The direct-current term in the resonance line of a biased tunnel junction

A radio-frequency (rf) current through a magnetic tunnel junction excites the free layer, and the oscillating resistance produces a dc voltage. The in-plane (damping-like) torque gives a symmetric resonance line and the out-of-plane (field-like) torque an antisymmetric one. With the free layer magnetised in the film plane along a field H, and with no in-plane anisotropy, the amplitudes obey

|A/S| = |τ⊥/τ∥| √(1 + Meff/H).

The assumption examined here concerns the detection: the dc voltage is taken to come from the rf current multiplied by the rf resistance. A dc bias adds a second product, dc current multiplied by the change in mean resistance. This term is symmetric even when the out-of-plane torque causes it.

1. Model and conventions

The free layer has unit magnetisation m. The field points along x, in the film plane, and the fixed reference magnetisation p points along y, also in the plane. Let φ be the in-plane angle of m from x and ψ its elevation out of the plane. Write B = μ₀H and Bm = μ₀Meff, and let γ be the magnitude of the gyromagnetic ratio and α the Gilbert damping.

The current is imposed at dc and at rf. The junction is ohmic and has no capacitance, with conductance proportional to 1 + P m·p. Its resistance is therefore

R = R₀/(1 + P cosψ sinφ).

If TMR is the resistance difference between antiparallel and parallel states divided by the parallel resistance, then P = TMR/(2 + TMR).

The torques, as rates of change of m, are

in-plane: kV m×(p×m), with k = γs
out-of-plane: q(V) m×p, with q = γcV².

Positive V with s > 0 pulls m towards p. The constants s and c, and also Meff, do not depend on voltage. A small rf voltage v cos ωt drives the torques through their slopes, so the torque ratio in the resonance experiment is

β = τ⊥/τ∥ = q′(V₀)/k = 2cV₀/s,

where V₀ is the dc bias. In this model β vanishes at zero bias. The bias that creates the antisymmetric line also creates the dc term.

The equations of motion are

φ̇ cosψ = −γ sinψ (B cosφ + Bm cosψ) − αψ̇ + kV cosφ + q sinψ sinφ
ψ̇ = γB sinφ + αφ̇ cosψ − kV sinψ sinφ + q cosφ.

The rates kV₀, q(V₀) and α(2B + Bm)γ are treated as small quantities of the same order compared with γB and ω. The results keep the leading order in them, and the signal is taken to second order in v.

2. The resonance

Let ω₁ = γB and ω₂ = γ(B + Bm). With the current imposed, a rotation of m changes the voltage as well. To first order V = V₀ + v cos ωt − PV₀φ, where v = R₀i and i is the rf current amplitude. The in-plane torque therefore adds the term −kPV₀φ to φ̇. Define

κ = kPV₀.

For κ > 0 this is extra damping. The corresponding change in the out-of-plane torque shifts ω₁ by −q′PV₀. That moves the line centre, and below ω₁ denotes the shifted value.

Write the oscillating parts as Re(u e^{iωt}) for φ and Re(w e^{iωt}) for ψ. With a = kv and b = q′v,

(iω + κ)u + (ω₂ + iαω)w = a
−(ω₁ + iαω)u + iωw = b.

The determinant is, to leading order, ω₁ω₂ − ω² + iωΓ, with

Γ = α(ω₁ + ω₂) + κ.

Introduce the detuning x = (ω₁ω₂ − ω²)/(ωΓ) and the factor η = ω₂/ω. At resonance ω = √(ω₁ω₂), so η = √(ω₂/ω₁) = √(1 + Meff/H). Solving for u gives

u = (ia − ηb)/[Γ(x + i)].

Two quantities follow:

Re u = (a − ηbx)/[Γ(1 + x²)]
|u|² = (a² + η²b²)/[Γ²(1 + x²)].

The first contains both line shapes. The second has lost the phase of the motion and is purely symmetric.

3. Where the assumption enters

Near φ = 0 the resistance is R = R₀(1 − Pφ + P²φ²), up to second order. Multiply by the total current I₀ + i cos ωt, with I₀R₀ = V₀, and average over a period. The resonant part of the dc voltage is

ΔV = −(P/2) v Re u + (P²/2) V₀|u|² − PV₀φ̄,

where φ̄ is the second-order shift of the mean angle.

The shift φ̄ follows from averaging the equation for ψ̇. The average of ψ̇ is zero, and the term γBφ̄ is balanced by second-order terms that each carry a factor of α, k or q. Hence φ̄ is one order smaller in these quantities than the mean of φ², and the last term drops out at leading order.

The usual derivation keeps the first term of ΔV. It then reads

ΔV ∝ (a − ηbx)/(1 + x²).

Writing a line as (S + Ax)/(1 + x²), this gives |A/S| = η|b/a| = η|β|, the stated result. Call this value ρ:

ρ = |β| √(1 + Meff/H).

At V₀ = 0 the second term of ΔV is zero for any torque ratio. At finite bias it must be compared with the first. Both are quadratic in v, so lowering the rf power leaves their ratio unchanged.

4. The correction

Insert u, a = kv and b = βkv into the two remaining terms:

ΔV = −[Pkv²/(2Γ)] × [1 − (κ/Γ)(1 + ρ²) − ηβx]/(1 + x²).

The antisymmetric amplitude is untouched by the dc term. The symmetric amplitude is multiplied by 1 − (κ/Γ)(1 + ρ²). Now compare the bias-induced damping with the intrinsic one:

ε = κ/[α(ω₁ + ω₂)] = P s V₀/[α(2B + Bm)].

Since κ/Γ = ε/(1 + ε), the ratio becomes

|A/S| = ρ(1 + ε)/|1 − ερ²|.

Here ε > −1, so that Γ is positive and the resonance is stable. Expanding in ε gives the first correction:

|A/S| ≈ ρ[1 + ε(1 + ρ²)].

The 1 inside the bracket comes from motion driven by the in-plane torque, and ρ² from motion driven by the out-of-plane torque. For ε > 0 the dc term opposes the usual symmetric signal. If also ερ² < 1, the ratio |A/S| exceeds ρ, and the torque ratio |β| obtained by dividing it by η is overestimated. Reversing the bias reverses ε and makes the first correction negative.

5. Size at the given bias

Take a model junction with a CoFeB free layer at a dc bias of 0.3 V. The following parameters are assumed:

μ₀H = 0.1 T
μ₀Meff = 0.8 T
α = 0.01
TMR = 0.6 at this bias
s = 0.015 T/V
c = 0.005 T/V².

The results belong to this model. The calculation runs in four steps.

Step 1. The conductance amplitude is P = 0.231.

Step 2. The torque ratio is β = 0.200. The line-shape factor is η = 3, so the usual formula predicts |A/S| = ρ = 0.600.

Step 3. The in-plane torque at the bias corresponds to a field sV₀ = 0.00450 T. Multiplied by P and divided by α(2B + Bm) = 0.0100 T, it gives ε = 0.104.

Step 4. The corrected ratios are:

Bias +0.3 V: |A/S| = 0.688, a change of 14.7 %.
Bias −0.3 V: |A/S| = 0.518, a change of −13.6 %.

The first-order formula gives 0.685 at positive bias. An engineer who divides the positive-bias ratio by η would report a torque ratio of 0.229 in place of 0.200.

The ratio |A/S| with the dc term is compared with the usual value ρ as the bias V₀ varies through both polarities. The other parameters stay fixed at μ₀H = 0.1 T, μ₀Meff = 0.8 T, α = 0.01, TMR = 0.6, s = 0.015 T/V and c = 0.005 T/V². The usual value is the same for both signs of the bias, whereas the corrected ratio lies above it at positive bias and below it at negative bias, with a gap that widens as |V₀| grows.

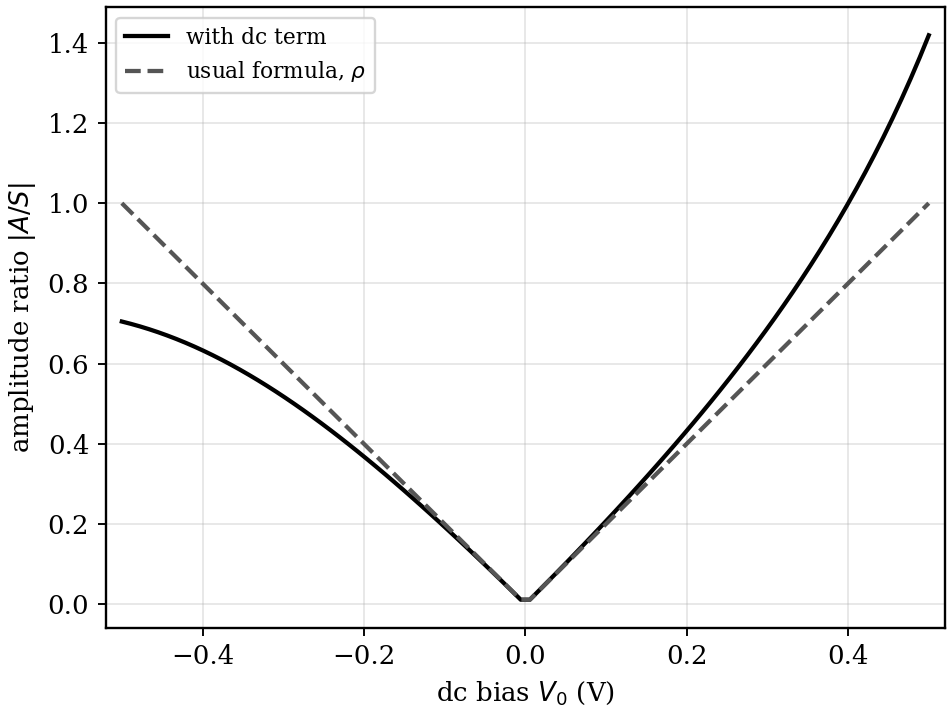

6. Reading the correction from the linewidth

The parameter ε can be obtained from the same resonance data. At fixed frequency, sweeping B changes ω₁ω₂ at the rate γ²(2B + Bm). The half width at half maximum of the symmetric line is reached at x = ±1, which gives

W = ωΓ/[γ²(2B + Bm)] = (αω/γ)(1 + ε).

In the model, W is 0.00331 T at positive bias and 0.00269 T at negative bias. Because ε changes sign with V₀,

ε = (W₊ − W₋)/(W₊ + W₋).

For ε > 0 and ερ² < 1, let r be the measured |A/S|. The corrected relation is a quadratic equation, εrρ² + (1 + ε)ρ − r = 0, whose positive root is

ρ = 2r/[1 + ε + √((1 + ε)² + 4εr²)].

With r = 0.688 and the two widths above, it returns ρ = 0.600. Dividing by η recovers β = 0.200.

Averaging |A/S| over the two bias polarities is a second route. For |ε|ρ² < 1 the mean is

ρ(1 + ε²ρ²)/(1 − ε²ρ⁴).

The term linear in ε has cancelled. In the model the mean is 0.603, compared with ρ = 0.600.

7. A detection scheme without the term

Suppose instead that both the dc and the rf voltage are imposed and the mean current is read. The current is V(t) multiplied by a conductance proportional to 1 + P cosψ sinφ. At φ = 0 and ψ = 0 this conductance has no quadratic term in the angles, so the dc voltage has no mean-square motion to multiply. The feedback of the resistance on the torque vanishes too, which removes κ. At leading order |A/S| then equals ρ at finite bias as well.

This cancellation uses the perpendicular alignment of m and p and the conductance law of section 1. With an imposed current, the same alignment leaves the factor (1 + ε)/|1 − ερ²|, because resistance is the reciprocal of conductance and its expansion contains P²φ².